Dear colleague,

The K-shell profile that you subtract from your aluminium spectra rests on the impulse approximation, which treats the struck electron as free during the collision. Here I drop that assumption, derive the first correction, and work out what it leaves in your valence profile.

\textbf{Where the assumption enters.}
I use atomic units, so momenta are in $\hbar/a_0$ and profiles in $a_0/\hbar$, with $a_0$ the Bohr radius. Take one nonrelativistic electron bound to a fixed point charge, $H=p^2/2+V$ with $V=-Z/r$, in an eigenstate $\psi$ of energy $E$. Let the photon scatter through the $A^2$ coupling in first order, transferring momentum $k$ along $z$ and energy $\omega$. The cross section is then proportional to
\begin{equation}
S(k,\omega)=\sum_f \bigl|\langle f|e^{ikz}|\psi\rangle\bigr|^2\,\delta(\omega-E_f+E),
\end{equation}
where $f$ runs over all eigenstates of $H$. I define the profile at fixed $k$ as $J(q)=kS$ with $q=\omega/k-k/2$, so positive $q$ means a larger energy loss than to a free electron at rest. Write the delta function as an integral over time $t$, use $e^{-ikz}He^{ikz}=H+kp_z+k^2/2$, and put $s=kt$. This gives
\begin{equation}\label{eq:F}
J(q)=\frac{1}{2\pi}\int_{-\infty}^{\infty}ds\,e^{iqs}F(s),\qquad
F(s)=\Bigl\langle\psi\Bigl|\exp\Bigl[-is\Bigl(p_z+\frac{H-E}{k}\Bigr)\Bigr]\Bigr|\psi\Bigr\rangle .
\end{equation}

The impulse approximation deletes $(H-E)/k$ from the exponent. Although $H-E$ annihilates $\psi$, the potential does not commute with $p_z$, so the deletion changes $F$. What remains is the distribution of one momentum component, $J_0(q)=\langle\delta(q-p_z)\rangle$.

Averaged over the $n^2$ orbitals of shell $n$, the momentum density is given by Fock's formula,
\begin{equation}
\rho(p)=\frac{8p_0^5}{\pi^2(p^2+p_0^2)^4},\qquad p_0=\frac{Z}{n}.
\end{equation}
Integrating over the plane $p_z=q$ gives the profile per electron,
\begin{equation}\label{eq:J0}
J_0(q)=2\pi\int_{|q|}^{\infty}\rho(p)\,p\,dp=\frac{8}{3\pi p_0}\,\frac{1}{(1+y^2)^3},\qquad y=\frac{q}{p_0},
\end{equation}
and the integral at $q=0$ shows that $J_0(0)=\langle 1/p\rangle/2$.

From here on I take the K shell, with $n=1$, $p_0=Z$ and $\psi=(p_0^3/\pi)^{1/2}e^{-p_0r}$. Since $p_z$ scales as $p_0$ and $H-E$ as $p_0^2$, the deleted term carries the factor $\epsilon=p_0/k$ relative to the one kept. I expand in $\epsilon$ at fixed $y$.

\textbf{The first correction.}
The first-order term of the exponential in \eqref{eq:F} is
\begin{equation}
F_1(s)=-\frac{i}{k}\int_0^s du\,\langle\psi|e^{-i(s-u)p_z}(H-E)\,e^{-iup_z}|\psi\rangle .
\end{equation}
The operator $e^{-iup_z}$ displaces $\psi$ by $u\hat{\mathbf z}$, and the displaced function solves the Schr\"odinger equation in the displaced potential. On it, $H-E$ therefore acts as multiplication by $V(\mathbf r)-V(\mathbf r-u\hat{\mathbf z})$. After a shift of the integration variable,
\begin{equation}\label{eq:path}
F_1(s)=-\frac{i}{k}\int d^3r\,\psi(\mathbf r+s\hat{\mathbf z})\,\psi(\mathbf r)\int_0^s du\,\bigl[V(\mathbf r+u\hat{\mathbf z})-V(\mathbf r)\bigr].
\end{equation}
The correction is thus the phase that the electron gathers from the change of potential along a straight recoil path of length $s$.

For $s>0$, let $r_1$ and $r_2$ be the distances of the two ends of that path from the nucleus, with $r_1=r$. Introduce the spheroidal coordinates $\xi=(r_1+r_2)/s\ge1$ and $\mu=(r_1-r_2)/s$, with $|\mu|\le1$, and put $x=p_0s$. The product of wave functions is $(p_0^3/\pi)e^{-x\xi}$, and the volume element, integrated over the azimuth, is $(\pi s^3/4)(\xi^2-\mu^2)\,d\xi\,d\mu$. The two potential terms are
\begin{equation}
\int_0^s V(\mathbf r+u\hat{\mathbf z})\,du=-p_0L,\qquad
sV(\mathbf r)=-\frac{2p_0}{\xi+\mu},\qquad
L=\ln\frac{\xi+1}{\xi-1}.
\end{equation}
Integration over $\mu$ turns \eqref{eq:path} into
\begin{equation}
F_1=\frac{2i\epsilon}{3}\,x^3\int_1^\infty Q_2(\xi)\,e^{-x\xi}\,d\xi,\qquad
Q_2=\frac12P_2(\xi)L-\frac32\xi ,
\end{equation}
where $P_2(\xi)=(3\xi^2-1)/2$. Because $F(-s)=F(s)^*$, the Fourier integral in \eqref{eq:F} is twice the real part of its half over $s>0$. Using $\int_0^\infty x^3e^{-x(\xi-iy)}dx=6/(\xi-iy)^4$, I obtain
\begin{equation}\label{eq:W}
J_1=-\frac{4}{\pi k}\,W(y),\qquad
W(y)=\mathrm{Im}\int_1^\infty\frac{Q_2(\xi)\,d\xi}{(\xi-iy)^4}.
\end{equation}

Since $Q_2$ is odd, $2iW$ is the integral of the same integrand over both rays $|\xi|>1$. Consider
\begin{equation}
G(w)=\frac14P_2(w)M^2-\frac32wM,\qquad M=\ln\frac{1+w}{1-w}.
\end{equation}
It is analytic off those rays and grows as $w^2$. Just above and below them $M=L\pm i\pi$, so $G$ jumps by $2\pi iQ_2$. Cauchy's formula for the third derivative then gives $2iW=G'''(iy)/6$. Differentiation yields $G'''=(8M-12w)/(1-w^2)^3$, and $M=2i\arctan y$ at $w=iy$. Hence $W=(\frac43\arctan y-y)/(1+y^2)^3$, and \eqref{eq:W} becomes
\begin{equation}\label{eq:J1}
J_1(q)=J_0(q)\,\frac{p_0}{k}\left(\frac{3q}{2p_0}-2\arctan\frac{q}{p_0}\right).
\end{equation}

This correction is odd in $q$. To first order it changes neither the area of the profile nor the relation $J(0)=\langle1/p\rangle/2$. It does move the maximum. Near the centre $J_0+J_1$ is proportional to $1-\epsilon y/2-3y^2$, which peaks at $q=-p_0^2/(12k)$. To leading order in $\epsilon$, the shift in energy loss is therefore independent of $k$: it is downward by $p_0^2/12$, one sixth of the binding energy.

\textbf{Its size in the aluminium subtraction.}
I model the K shell as two independent electrons in the Coulomb field of an assumed effective charge $Z=12.7$, the same before and after the collision. For the valence band I take a free gas with an assumed $N=3$ electrons per atom and an assumed Fermi momentum $p_F=0.9$. Projecting its Fermi sphere gives
\begin{equation}
J_v(q)=\frac{3N}{4p_F}\left(1-\frac{q^2}{p_F^2}\right),\qquad |q|\le p_F .
\end{equation}
I take the valence electrons to scatter impulsively and the L shell to be removed without error. The numbers below belong to this model.

Let the momentum transfer be $k=30$, a free recoil energy of 12.2 keV, so that $\epsilon=0.423$. The valence peak is $J_v(0)=2.50$, and the K-shell peak beneath it is $2J_0(0)=0.134$, or 5.35\% of that height.

To leading order in $\epsilon$, \eqref{eq:J1} moves the K-shell maximum toward negative $q$ by 0.448 atomic units, which is 366 eV in energy loss. The correction is largest in magnitude at $q=\pm4.47$, where it reaches 4.4\% of the K-shell peak. These points lie outside the valence window $|q|\le p_F$.

Subtracting $2J_0$ from your data leaves the residue $D=2(J-J_0)$. For $|q|\ll p_0$ its first-order part is a tilt,
\begin{equation}
2J_1\simeq-\frac{8q}{3\pi kp_0},
\end{equation}
which raises the low-loss side of the valence profile and lowers the high-loss side. At $q=\pm p_F$, the magnitude of $2J_1$ is 0.078\% of the valence peak.

\textbf{What the first order leaves out.}
Since $J_1$ vanishes at $q=0$, the residue there comes from higher orders. Bethe's formula for ionisation of a hydrogen-like ground state supplies them under the same premises. In my variables it reads
\begin{equation}\label{eq:Bethe}
\frac{J}{J_0}=\Bigl(1+\frac{\epsilon y}{2}\Bigr)\frac{\pi\epsilon}{\sinh(\pi\epsilon/R)}
\exp\Bigl[-\frac{2\epsilon}{R}\arctan\frac{y-\epsilon}{R}\Bigr],\qquad
R=\sqrt{1+2\epsilon y-\epsilon^2}.
\end{equation}
Here $kR$ is the momentum of the ejected electron, so the formula applies above the ionisation threshold, $q>(p_0^2-k^2)/(2k)=-12.3$. Its first-order expansion in $\epsilon$ reproduces \eqref{eq:J1}. At the centre it gives
\begin{equation}
\frac{J(0)}{J_0(0)}=1-\Bigl(\frac{\pi^2}{6}-\frac32\Bigr)\epsilon^2+O(\epsilon^4).
\end{equation}
The $\epsilon^2$ term lowers the K-shell profile there by 2.60\%, against 2.63\% from the whole of \eqref{eq:Bethe}.

The table compares $2J_1$ with the odd and even parts of the residue, $D_\pm=[D(q)\pm D(-q)]/2$, computed from \eqref{eq:Bethe}. The entries are percentages of $J_v(0)$.

\begin{center}
\begin{tabular}{cccc}
\hline
$q$ & $2J_1$ & $D_-$ (odd) & $D_+$ (even) \\
\hline
$0$ & $0$ & $0$ & $-0.141$ \\
$0.9$ & $-0.078$ & $-0.068$ & $-0.134$ \\
$4.47$ & $-0.237$ & $-0.217$ & $-0.034$ \\
\hline
\end{tabular}
\end{center}

At both nonzero momenta the first correction has the sign of the odd residue and overestimates its magnitude, by 15\% at $p_F$ and by 9.3\% at $q=4.47$. At the outer point the odd residue exceeds the even one in magnitude, whereas at $p_F$ the even residue is the larger. Averaging your data over $\pm q$ at fixed $k$ therefore removes the first correction but leaves the centre of the valence profile low by 0.14\%. Within the model, subtracting $2J$ from \eqref{eq:Bethe} in place of $2J_0$ removes both parts.

The momentum $q$ runs in the figure over both sides of the K-shell peak, at fixed $Z=12.7$ and $k=30$, and the curves give the residue $D$ from Bethe's formula, its odd and even parts, and $2J_1$ as percentages of $J_v(0)$. The first correction follows the odd part closely, with extrema well outside the valence window $|q|\le p_F$. Inside that window the larger contribution is the dip of the even part, which the first order misses altogether.

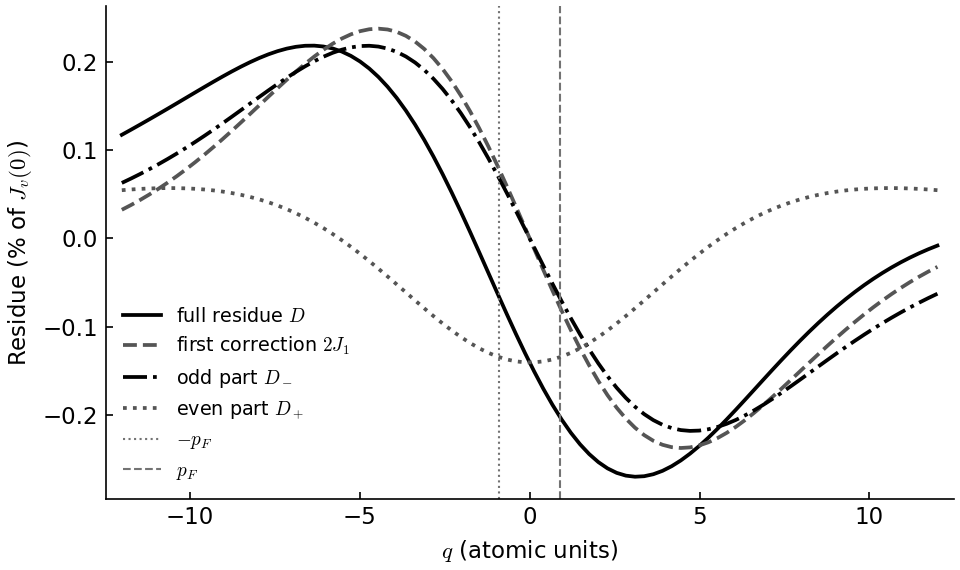

